## Premises and conventions

I take an undoped semiconductor body of thickness $t_{si}$ between two identical gates held at the same voltage. The coordinate $x$ runs across the body from $-t_{si}/2$ to $t_{si}/2$, and $y$ runs from the source ($y=0$) to the drain ($y=L$). The device width is $W$, counted once although there are two gates.

My premises are these:

- The electrons are classical and obey Boltzmann statistics; holes and fixed charge are left out.
- The electron quasi-Fermi potential $V$ depends on $y$ alone, with $V=0$ at the source and $V=V_{DS}$ at the drain.
- The gradual-channel approximation holds: $\partial^2\psi/\partial y^2$ is dropped from Poisson's equation.
- The mobility $\mu$ is constant, the Einstein relation holds, and the steady current has neither gate leakage nor generation and recombination.

With $\phi_t=kT/q$, $q>0$ and a reference density $n_r$ that fixes the zero of potential,

$$n=n_r\,e^{(\psi-V)/\phi_t},\qquad \frac{\partial^2\psi}{\partial x^2}=\frac{qn}{\varepsilon}.$$

$Q>0$ is the magnitude of the electron charge per unit plan area, summed over the whole body. $C_{ox}$ is the capacitance per area of one gate. $U_G$ is the gate voltage less the constant work-function offset. Subscripts $x$ and $y$ on $\psi$, $n$ and $V$ denote derivatives; $n_0$ and $n_s$ are the midplane and surface densities.

## Problem 1. A quantity that is constant across the body

**Task.** Show that electron pressure minus field-energy density has the same value at every $x$, and relate $Q$ to $n_s$ and $n_0$.

**Solution.** At fixed $y$, the Boltzmann relation gives $kT\,n_x=qn\,\psi_x$. I replace $qn$ by $\varepsilon\psi_{xx}$:

$$kT\,n_x=\varepsilon\,\psi_{xx}\psi_x=\frac{\partial}{\partial x}\left(\frac{\varepsilon}{2}\psi_x^2\right).$$

Hence $kTn-\varepsilon\psi_x^2/2$ does not depend on $x$. By symmetry $\psi_x=0$ at the midplane, so the constant is the midplane pressure:

$$kT\,n-\frac{\varepsilon}{2}\psi_x^2=kT\,n_0. \tag{1}$$

Integrating Poisson's equation over the body gives $Q=\varepsilon[\psi_x]_{-t_{si}/2}^{t_{si}/2}$, so the surface slopes are

$$\psi_x(\pm t_{si}/2)=\pm\frac{Q}{2\varepsilon}. \tag{2}$$

Putting (2) into (1) at a surface yields

$$kT(n_s-n_0)=\frac{Q^2}{8\varepsilon}. \tag{3}$$

## Problem 2. The profile, and a ceiling on the midplane density

**Task.** Solve for $n(x)$, and express $Q$, $n_0$ and the gate condition through one parameter.

**Solution.** I try

$$\psi(x)=\psi_0-2\phi_t\ln\cos\frac{2\beta x}{t_{si}}.$$

It has zero slope at the midplane, and

$$\psi_{xx}=\frac{8\phi_t\beta^2}{t_{si}^2}\,\frac{1}{\cos^2(2\beta x/t_{si})}.$$

The Boltzmann relation gives $n=n_0/\cos^2(2\beta x/t_{si})$ for the same potential. Poisson's equation is therefore satisfied if

$$n_0=\frac{8\varepsilon\phi_t}{q\,t_{si}^2}\,\beta^2. \tag{4}$$

The midplane value and slope fix the solution of this second-order equation, so this is the profile. The surface slope and (2) give

$$Q=\frac{8\varepsilon\phi_t}{t_{si}}\,\beta\tan\beta,\qquad n_s=\frac{n_0}{\cos^2\beta}. \tag{5}$$

The density must stay finite in the body, which requires $0<\beta<\pi/2$. Equation (4) then sets a ceiling:

$$n_0<\frac{2\pi^2\varepsilon kT}{q^2t_{si}^2}. \tag{6}$$

The surface density and $Q$ have no such ceiling, since $\tan\beta$ grows without bound as $\beta\to\pi/2$.

Each gate balances half of the charge, so $U_G=\psi_s+Q/(2C_{ox})$, where $\psi_s$ is the surface potential. With $\psi_s=V+\phi_t\ln(n_s/n_r)$ and $r=\varepsilon/(C_{ox}t_{si})$ this becomes

$$\frac{U_G-V}{\phi_t}=\ln\left(\frac{8\varepsilon\phi_t}{q\,t_{si}^2n_r}\frac{\beta^2}{\cos^2\beta}\right)+4r\,\beta\tan\beta. \tag{7}$$

The right side rises from $-\infty$ to $+\infty$ as $\beta$ goes from 0 to $\pi/2$. Each $V$ thus has one $\beta$, and $\beta$ falls from source to drain when $V_{DS}>0$.

## Problem 3. From drift and diffusion to one driving force

**Task.** Write the terminal current as an integral of $Q$ over $V$, with $I>0$ for conventional current from drain to source.

**Solution.** The current density along $+y$ is

$$J_y=-q\mu n\,\psi_y+q\mu\phi_t\,n_y.$$

The Boltzmann relation gives $\phi_t n_y=n(\psi_y-V_y)$. The two terms in $\psi_y$ cancel, leaving $J_y=-q\mu nV_y$. I integrate over the body and reverse the sign to match the convention for $I$:

$$I=\mu W Q\,\frac{dV}{dy}. \tag{8}$$

$I$ is the same at every $y$, so integration from source to drain gives

$$I=\mu\frac{W}{L}\int_0^{V_{DS}}Q\,dV. \tag{9}$$

What remains is to turn $Q\,dV$ into a total differential.

## Problem 4. Removing the integral over the body

**Task.** Express $Q\,dV/dy$ through derivatives of $\psi_s$, $Q$ and $n_0$, without using the cosine profile.

**Solution.** I start again from $qnV_y=qn\psi_y-kT\,n_y$ and integrate over $x$. All integrals below run from $-t_{si}/2$ to $t_{si}/2$:

$$Q\frac{dV}{dy}=\int qn\,\psi_y\,dx-\phi_t\frac{dQ}{dy}. \tag{10}$$

In the first term I use Poisson's equation and integrate by parts:

$$\int qn\,\psi_y\,dx=\varepsilon\big[\psi_x\psi_y\big]_{-t_{si}/2}^{t_{si}/2}-\frac{d}{dy}\int\frac{\varepsilon}{2}\psi_x^2\,dx.$$

Both surfaces have the same $\psi_y=d\psi_s/dy$, and their slopes $\psi_x$ are opposite. By (2) the boundary term is $Q\,d\psi_s/dy$.

The remaining integral is the transverse field energy per plan area. Equation (1) evaluates it:

$$\int\frac{\varepsilon}{2}\psi_x^2\,dx=\int kT(n-n_0)\,dx=\phi_tQ-t_{si}kT\,n_0. \tag{11}$$

Therefore

$$\int qn\,\psi_y\,dx=Q\frac{d\psi_s}{dy}-\phi_t\frac{dQ}{dy}+t_{si}kT\frac{dn_0}{dy}, \tag{12}$$

and with (10)

$$Q\frac{dV}{dy}=Q\frac{d\psi_s}{dy}-2\phi_t\frac{dQ}{dy}+t_{si}kT\frac{dn_0}{dy}. \tag{13}$$

The factor 2 has two sources: one $\phi_t\,dQ/dy$ is diffusion, and the other comes from the field energy. The midplane term comes from the field energy alone.

## Problem 5. The midplane-pressure form

**Task.** Add the gate condition and integrate along the channel.

**Solution.** $U_G$ does not depend on $y$, so $U_G=\psi_s+Q/(2C_{ox})$ gives

$$\frac{d\psi_s}{dy}=-\frac{1}{2C_{ox}}\frac{dQ}{dy}.$$

Every term in (13) is now a total derivative, and $Q\,dV/dy=-dG/dy$ with

$$G=\frac{Q^2}{4C_{ox}}+\frac{2kT}{q}Q-t_{si}kT\,n_0. \tag{14}$$

Integration from source to drain gives the result:

$$\boxed{I=\mu\frac{W}{L}\left[\frac{Q^2}{4C_{ox}}+\frac{2kT}{q}Q-t_{si}kT\,n_0\right]_{\text{drain}}^{\text{source}}} \tag{15}$$

The bracket means its source value minus its drain value. By (4) and (5), both $Q$ and $n_0$ at each end follow from the value of $\beta$ there.

I check this against the profile of Problem 2. With $p=\beta\tan\beta$, equations (4) and (5) turn (14) into

$$G=\frac{8\varepsilon\phi_t^2}{t_{si}}\left(2rp^2+2p-\beta^2\right).$$

From (7), on the other hand,

$$-Q\frac{dV}{d\beta}=\frac{8\varepsilon\phi_t^2}{t_{si}}\,p\left(\frac{2}{\beta}+2\tan\beta+4r\frac{dp}{d\beta}\right).$$

The terms in $r$ agree, since $d(2rp^2)/d\beta=4rp\,dp/d\beta$. For the rest, $dp/d\beta=\tan\beta+\beta/\cos^2\beta$ gives

$$2\frac{dp}{d\beta}-2\beta=2\tan\beta+2\beta\tan^2\beta=p\left(\frac{2}{\beta}+2\tan\beta\right).$$

So $dG/d\beta=-Q\,dV/d\beta$, as required.

## Problem 6. One filled volume or two separate channels

**Task.** Find what the midplane term does in a uniformly filled body and in a body with two surface channels. Compare the second case with two independent channels.

**Solution.** Let $\bar n=Q/(qt_{si})$ be the mean density. Then $t_{si}kT\,n_0=\phi_tQ\,n_0/\bar n$, and

$$G=\frac{Q^2}{4C_{ox}}+\phi_tQ\left(2-\frac{n_0}{\bar n}\right),\qquad \frac{n_0}{\bar n}=\beta\cot\beta. \tag{16}$$

As $\beta\to0$ the ratio $n_0/\bar n$ tends to 1: the body is filled uniformly, and the thermal part of $G$ is $\phi_tQ$. As $\beta\to\pi/2$ the ratio tends to 0: the charge sits at the surfaces, and the thermal part tends to $2\phi_tQ$. The midplane term carries the change from one coefficient to the other.

The thermal coefficient $2-n_0/\bar n$ in (16) is plotted against the scaled charge $p=\beta\tan\beta=Qt_{si}/(8\varepsilon\phi_t)$; no other parameter enters. It stays close to 1 while $p$ is small, rises smoothly as the charge grows, and approaches 2 only slowly at large $p$.

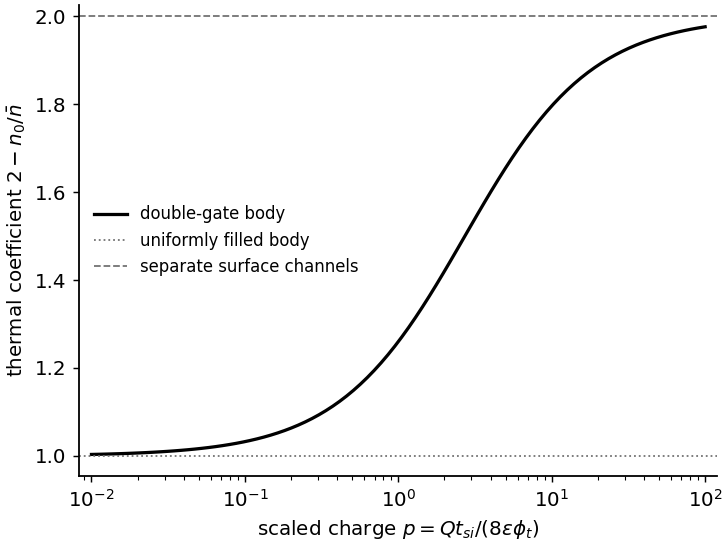

For comparison I take one gate on a half-space whose density and field vanish far from the surface. Let its charge be $Q_1$. The constant in (1) is then zero, so $kTn_s=Q_1^2/(2\varepsilon)$, and the field energy is $\phi_tQ_1$. The gate condition is $U_G=\psi_s+Q_1/C_{ox}$. The steps of Problems 4 and 5 give

$$G_1=\frac{Q_1^2}{2C_{ox}}+2\phi_tQ_1.$$

Two such channels with $Q=2Q_1$ have

$$2G_1=\frac{Q^2}{4C_{ox}}+2\phi_tQ. \tag{17}$$

This is (14) without its midplane term. The charges at a given voltage also differ. If I write $Q=8\varepsilon\phi_tp/t_{si}$ for the independent pair, its gate condition is

$$\frac{U_G-V}{\phi_t}=\ln\left(\frac{8\varepsilon\phi_t}{q\,t_{si}^2n_r}\,p^2\right)+4rp. \tag{18}$$

In the double-gate body, (7) has $\beta^2/\cos^2\beta=\beta^2+p^2$ in place of $p^2$. The same voltage is therefore reached at a smaller $p$. The real pair of channels holds less charge than the independent pair at every $V$, and by (9) it carries less current.

## Problem 7. The 30 nm body

**Task.** Apply (15) to a model transistor with a 30 nm body at 300 K, with $W=$ 1000 nm, $L=$ 1000 nm and $U_G=$ 0.8 V. Find the current at $V_{DS}=$ 0.1 V and at $V_{DS}=$ 0.8 V, and the share of the midplane term.

**Solution.** I assume a relative body permittivity of 12, a gate oxide of relative permittivity 4 and thickness 4 nm, a mobility of 300 cm²/(V s), and a reference density $n_r$ of 10¹⁰ cm⁻³. The currents below are those of this model.

The inputs give $\phi_t=$ 25.9 mV, $C_{ox}=$ 0.00885 F/m² per gate and $r=$ 0.400. The ceiling (6) on the midplane density is 3.76 × 10¹⁷ cm⁻³.

**End states.** I solve (7) for $\beta$ at $V=0$ and at the two drain voltages, then use (4) and (5):

| End | $\beta$ | $Q/q$ (cm⁻²) | $n_0$ (cm⁻³) | $n_s$ (cm⁻³) |
|---|---|---|---|---|
| Source | 1.37 | 3.02 × 10¹² | 2.85 × 10¹⁷ | 6.95 × 10¹⁸ |
| Drain, 0.1 V | 1.30 | 2.11 × 10¹² | 2.56 × 10¹⁷ | 3.52 × 10¹⁸ |
| Drain, 0.8 V | 2.56 × 10⁻⁴ | 3.00 × 10⁴ | 1.00 × 10¹⁰ | 1.00 × 10¹⁰ |

At the source the surface density is 24.4 times the midplane density; at the drain with 0.1 V it is 13.7 times. Both ratios exceed 10, and I take this as the meaning of "two nearly separate surface channels". Since $\beta$ falls steadily from source to drain and $n_s/n_0=1/\cos^2\beta$, the ratio exceeds 10 along the whole channel at this bias. At 0.8 V the drain end has $n_0/\bar n=$ 1.00: the few electrons left there fill the body evenly.

**Currents.** Each row is one term of (15), source minus drain, multiplied by $\mu W/L$:

| Contribution (µA) | $V_{DS}=$ 0.1 V | $V_{DS}=$ 0.8 V |
|---|---|---|
| $Q^2/(4C_{ox})$ | 10.2 | 19.9 |
| $(2kT/q)Q$ | 2.26 | 7.52 |
| $-t_{si}kT\,n_0$ | −0.106 | −1.06 |
| Total $I$ | 12.3 | 26.3 |

Direct integration of $Q\,dV$ in (9) reproduces both totals.

The midplane term lowers the current by 0.86 % of $I$ at 0.1 V and by 4.0 % at 0.8 V. At the lower bias the midplane density falls from 2.85 × 10¹⁷ cm⁻³ at the source to 2.56 × 10¹⁷ cm⁻³ at the drain, and the term contains just this difference. At the higher bias the drain value is almost gone, and nearly the whole source value counts. By (6) the magnitude of this contribution stays below

$$\mu\frac{W}{L}\,\frac{2\pi^2\varepsilon\phi_t^2}{t_{si}},$$

which is 1.40 µA here, whatever the gate voltage.

**Independent channels.** Solving (18) at the same voltages and using (17), I get 12.4 µA and 27.6 µA. These exceed the double-gate currents by 0.51 % and 4.6 %. The excess is smaller than the share of the midplane term at 0.1 V, because the end charges change as well: the independent pair has more charge at both ends, and the increase is larger at the drain.

For this body the two channels thus carry nearly the current of two independent ones at 0.1 V, and the coupling through the middle enters (15) through $n_0$ and the end charges.